\section*{Question}

I model the bit line of a static memory column as a uniform wire with total resistance $R$ and total capacitance $C$. One end is stepped by a voltage source and the other end feeds the sense amplifier. If the amplifier senses voltage and draws no current, I find an Elmore delay of $RC/2$. I am told that an amplifier which holds its input at a fixed voltage and senses the current gives $RC/6$. The wire has the same $R$ and the same $C$ in both cases, so where does the factor of three come from? What is the delay for a finite input resistance $R_L$, and does the resistance of the memory cell that drives the line undo the gain?

\section*{Answer}

The receiver changes the voltage profile to which the wire has to charge. A current receiver keeps its own end of the wire near the starting voltage, and charge stored near that end carries the greatest weight in the delay. The derivation below turns this into
\begin{equation}
T=RC\,\frac{3R_L+R}{6\,(R_L+R)} ,
\label{main}
\end{equation}
which runs from $RC/6$ at $R_L=0$ to $RC/2$ for $R_L\to\infty$. Resistance in the driving cell lengthens the delays, but it does not reduce the ratio between the two limits below three.

\subsection*{Premises and conventions}

\begin{itemize}
\item The wire is uniform. The capacitance of the attached cells is spread evenly and included in $C$. Inductance and leakage are left out of the model.
\item Position is $\xi=x/\ell$, with the source at $\xi=0$ and the receiver at $\xi=1$, where $\ell$ is the length of the wire.
\item Voltages $v(\xi,t)$ are measured from the precharge level. The wire starts at $v=0$, and the source steps from $0$ to $V_0$ at $t=0$.
\item The receiver is a resistance $R_L$ connected to the precharge level, without capacitance of its own.
\item Current is positive towards the receiver.
\end{itemize}

Ohm's law for a short piece of wire gives the current $-(1/R)\,\partial v/\partial\xi$. Charge conservation for the same piece then gives
\begin{equation}
RC\,\frac{\partial v}{\partial t}=\frac{\partial^2 v}{\partial \xi^2}.
\label{diff}
\end{equation}
With $i(t)$ for the current into the receiver, the conditions at the ends are
\begin{equation}
v(0,t)=V_0,\qquad
\left.\frac{\partial v}{\partial\xi}\right|_{\xi=1}=-R\,i(t),\qquad
v(1,t)=R_L\,i(t).
\label{bc}
\end{equation}

The received signal is $i(t)$. For $R_L>0$ the received voltage is proportional to it, so both have the same normalised step response $y(t)=i(t)/i_\infty$, where $i_\infty$ is the final current. The Elmore delay is the first moment of the normalised impulse response $y'(t)$:
\begin{equation}
T=\int_0^\infty t\,y'(t)\,dt=\int_0^\infty\bigl[1-y(t)\bigr]dt .
\label{def}
\end{equation}
The second form follows by partial integration, provided that $t\,(1-y)$ vanishes for $t\to\infty$. The next step shows that it does.

\subsection*{Step 1: the final state and the approach to it}

In the final state the time derivative in \eqref{diff} is zero, so the voltage is linear in $\xi$. The source then sees $R$ and $R_L$ in series:
\begin{equation}
i_\infty=\frac{V_0}{R+R_L},\qquad
v_\infty(\xi)=V_0\,(1-a\xi),\qquad
a=\frac{R}{R+R_L}.
\label{final}
\end{equation}

The difference $v_\infty-v$ obeys \eqref{diff} with zero source voltage. It is therefore a sum of modes $\varphi(\xi)\,e^{-\lambda t/(RC)}$ with $-\varphi''=\lambda\varphi$, $\varphi(0)=0$ and $\varphi(1)=-(R_L/R)\,\varphi'(1)$. Multiplying the mode equation by $\varphi$ and integrating by parts gives
\begin{equation}
\lambda\int_0^1\varphi^2\,d\xi=\int_0^1\varphi'^2\,d\xi+\frac{R_L}{R}\,\varphi'(1)^2 .
\end{equation}
The right side is not negative. It could vanish if $\varphi$ were constant, but $\varphi(0)=0$ would then make $\varphi$ zero everywhere. Hence every $\lambda$ is positive. These modes belong to a regular Sturm--Liouville problem, so they form a complete set with a lowest $\lambda$, and $1-y$ decays exponentially. The integrals in \eqref{def} exist and agree.

\subsection*{Step 2: one weighted integral gives the delay}

There is no need to solve for the waveform. Multiply \eqref{diff} by $\xi$ and integrate along the wire. Two partial integrations on the right side give, for $t>0$,
\begin{equation}
RC\,\frac{d}{dt}\int_0^1\xi\,v\,d\xi
=\left.\frac{\partial v}{\partial\xi}\right|_{\xi=1}-v(1,t)+v(0,t).
\label{weighted}
\end{equation}
The weight $\xi$ vanishes at the source, which removes the unknown source current. Inserting \eqref{bc} and then $V_0=(R+R_L)\,i_\infty$ gives
\begin{equation}
RC\,\frac{d}{dt}\int_0^1\xi\,v\,d\xi
=V_0-(R+R_L)\,i(t)=(R+R_L)\,\bigl[i_\infty-i(t)\bigr].
\end{equation}
Now integrate over time from $0$ to $\infty$. The weighted integral on the left starts at zero, because the wire starts uncharged, and ends at its value for $v_\infty$. On the right, \eqref{def} turns the time integral of $i_\infty-i$ into $i_\infty T$:
\begin{equation}
RC\int_0^1\xi\,v_\infty(\xi)\,d\xi=(R+R_L)\,i_\infty T=V_0\,T .
\end{equation}
With the profile \eqref{final} this becomes
\begin{equation}
T=RC\int_0^1\xi\,(1-a\xi)\,d\xi=RC\left(\frac12-\frac a3\right).
\label{Ta}
\end{equation}
Substituting $a=R/(R+R_L)$,
\begin{equation}
T=RC\,\frac{3(R+R_L)-2R}{6\,(R+R_L)}=RC\,\frac{3R_L+R}{6\,(R_L+R)},
\end{equation}
which is \eqref{main}.

\subsection*{Step 3: the two limits and the factor of three}

\textbf{Short-circuit current receiver.} Nothing in Step 2 divides by $R_L$, so $R_L=0$ may be inserted directly. Then $a=1$ and $T=RC/6$.

\textbf{Open end.} Here $i=0$, and the received signal is the voltage $v(1,t)$, which ends at $V_0$. The slope at $\xi=1$ is zero, so the right side of \eqref{weighted} is $V_0-v(1,t)$. Integrating over time with $v_\infty=V_0$ gives $T=RC\int_0^1\xi\,d\xi=RC/2$. This equals the limit $R_L\to\infty$ of \eqref{main}.

The two integrals answer your first question:
\begin{equation}
\frac{T_{\rm open}}{T_{\rm short}}
=\frac{\int_0^1\xi\,d\xi}{\int_0^1\xi\,(1-\xi)\,d\xi}
=\frac{1/2}{1/6}=3 .
\end{equation}
The weight $\xi$ is the same in both, and the final profile differs. The short circuit halves the total stored charge, from $CV_0$ to $CV_0/2$. The charge it removes lies mostly near the receiver, where the weight is greatest, so the weighted integral falls to one third.

For a finite input resistance, \eqref{main} can be written as
\begin{equation}
T=\frac{RC}{6}\left(1+\frac{2R_L}{R+R_L}\right).
\end{equation}
The delay rises steadily with $R_L$. At $R_L=R$ it is $RC/3$, halfway between the two limits. What counts is therefore the input resistance of the amplifier relative to the resistance of the wire.

\subsection*{Check by Laplace transform}

Let $\theta=\sqrt{sRC}$, and let $I(s)$ be the transform of $i(t)$. The transformed equation is $V''=\theta^2V$. Its solution with $V(1)=R_LI$ and $V'(1)=-RI$ is
\begin{equation}
V(\xi)=I\left[R_L\cosh\theta(1-\xi)+\frac{R}{\theta}\sinh\theta(1-\xi)\right].
\end{equation}
Setting $V(0)=V_0/s$ and dividing $sI$ by $i_\infty$ gives the normalised transfer function
\begin{equation}
H(s)=\frac{R+R_L}{R_L\cosh\theta+R\,\dfrac{\sinh\theta}{\theta}}
=1-sRC\,\frac{R_L/2+R/6}{R+R_L}+O(s^2).
\end{equation}
Since $H(s)=\int_0^\infty y'(t)\,e^{-st}dt=1-sT+O(s^2)$, the linear term reproduces \eqref{main}.

\subsection*{Is the waveform itself three times faster?}

The factor of three belongs to the first moment. The time to reach half of the final value needs the waveforms, and the modes of Step 1 supply them. Write $\tau=t/(RC)$.

For the short circuit the modes are $\sin n\pi\xi$, and the initial difference $V_0(1-\xi)$ has the coefficients $2V_0/(n\pi)$. The slope at $\xi=1$ gives
\begin{equation}
\frac{i(t)}{i_\infty}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\tau}.
\label{short}
\end{equation}
For the open end the modes are $\sin k_n\xi$ with $k_n=(n+\tfrac12)\pi$, and the initial difference $V_0$ has the coefficients $2V_0/k_n$. With $\sin k_n=(-1)^n$,
\begin{equation}
\frac{v(1,t)}{V_0}=1-2\sum_{n=0}^{\infty}\frac{(-1)^n}{k_n}\,e^{-k_n^2\tau}.
\label{open}
\end{equation}
Setting each expression to one half gives $t=$ 0.139 $RC$ for the short circuit and $t=$ 0.379 $RC$ for the open end. Their ratio is 2.73, somewhat below three.

\subsection*{The resistance of the driving cell}

Now let the cell be a voltage step $V_0$ behind a linear resistance $R_S$. If $i_0(t)$ is the current into the wire at the source end, then $v(0,t)=V_0-R_Si_0$ and the slope there is $-R\,i_0$. Use the weight $\xi+R_S/R$ in place of $\xi$. The boundary terms are
\begin{equation}
-(R+R_S)\,i+R_S\,i_0-R_L\,i+V_0-R_S\,i_0
=V_0-(R_S+R+R_L)\,i ,
\end{equation}
so the source current cancels again. In the mode argument the new condition $\varphi(0)=(R_S/R)\,\varphi'(0)$ adds the non-negative term $(R_S/R)\,\varphi'(0)^2$, and every $\lambda$ remains positive. The final profile is now $v_\infty=V_0\,[R_L+R(1-\xi)]/(R_S+R+R_L)$. Integrating over time as in Step 2,
\begin{align}
T&=\frac{C}{R_S+R+R_L}\int_0^1(R_S+R\xi)\,\bigl[R_L+R(1-\xi)\bigr]\,d\xi \nonumber\\
&=C\,\frac{R_SR_L+\tfrac12R_SR+\tfrac12RR_L+\tfrac16R^2}{R_S+R+R_L}.
\label{cell}
\end{align}
For $R_S=0$ this is \eqref{main}. Its limits are
\begin{equation}
T_{\rm open}=C\left(R_S+\frac R2\right),\qquad
T_{\rm short}=\frac{RC}{6}\,\frac{R+3R_S}{R+R_S},
\end{equation}
and their ratio is
\begin{equation}
\frac{T_{\rm open}}{T_{\rm short}}
=\frac{3\,(R+R_S)(R+2R_S)}{R\,(R+3R_S)}
=3+\frac{6R_S^2}{R\,(R+3R_S)}\ \ge\ 3 .
\end{equation}
Within this linear model, three is the smallest ratio, and it belongs to the ideal source. A resistive cell has to charge the whole of $C$ through $R_S$ when the far end is open. The short circuit offers the charge a second path through the wire, so $T_{\rm short}$ stays below $RC/2$ for any $R_S$.

\subsection*{Numbers for a model bit line}

Take a column of 512 cells. Each cell pitch contributes an assumed wire resistance of 4 $\Omega$ and an assumed capacitance of 0.08 fF. The totals are $R=$ 2048 $\Omega$ and $C=$ 41.0 fF, so $RC=$ 83.9 ps. The sense amplifier has an assumed input resistance of 500 $\Omega$, and the driving step is an assumed 100 mV. For the resistive cell, $R_S$ is an assumed 20000 $\Omega$. Equations \eqref{main} and \eqref{cell} and their limits give these Elmore delays, each normalised to its own final signal:

\begin{center}
\begin{tabular}{lccc}
Driver & Open end & Amplifier with $R_L$ & Short circuit \\
\hline
Ideal source & 41.9 ps & 19.5 ps & 14.0 ps \\
Cell with $R_S$ & 861 ps & 57.6 ps & 39.3 ps
\end{tabular}
\end{center}

With the ideal source, the finite input resistance leaves a reduction by a factor of 2.15 out of the possible three. With the resistive cell the factor is 15.0, although both delays in that comparison are longer than with the ideal source.

The plot below shows the three Elmore delays against the cell resistance $R_S$, with $R=$ 2048 $\Omega$, $C=$ 41.0 fF and $R_L=$ 500 $\Omega$ held fixed. At small $R_S$ the open end and the short circuit are a factor of three apart. As $R_S$ grows, the open-end delay keeps rising while the other two level off, so the gain widens.

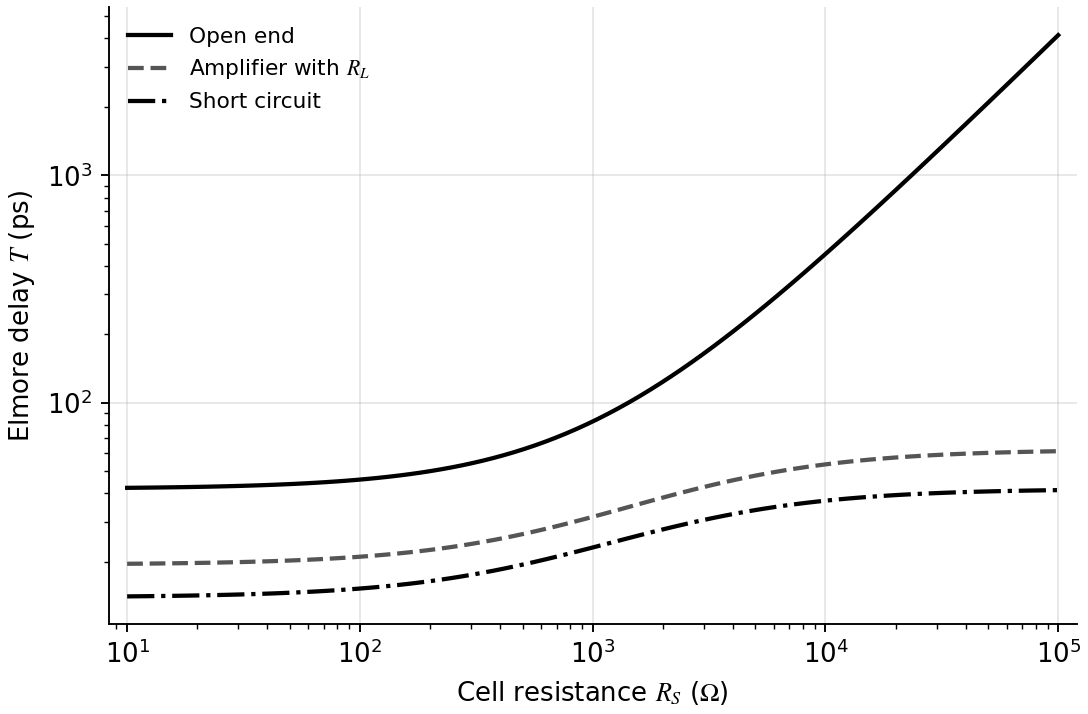

The current receiver also draws a steady current for as long as the step is held. With the ideal source it is $V_0/(R+R_L)=$ 39.2 $\mu$A, and the source delivers a steady power of 3.92 $\mu$W. With the resistive cell the current to be sensed is $V_0/(R_S+R+R_L)=$ 4.43 $\mu$A.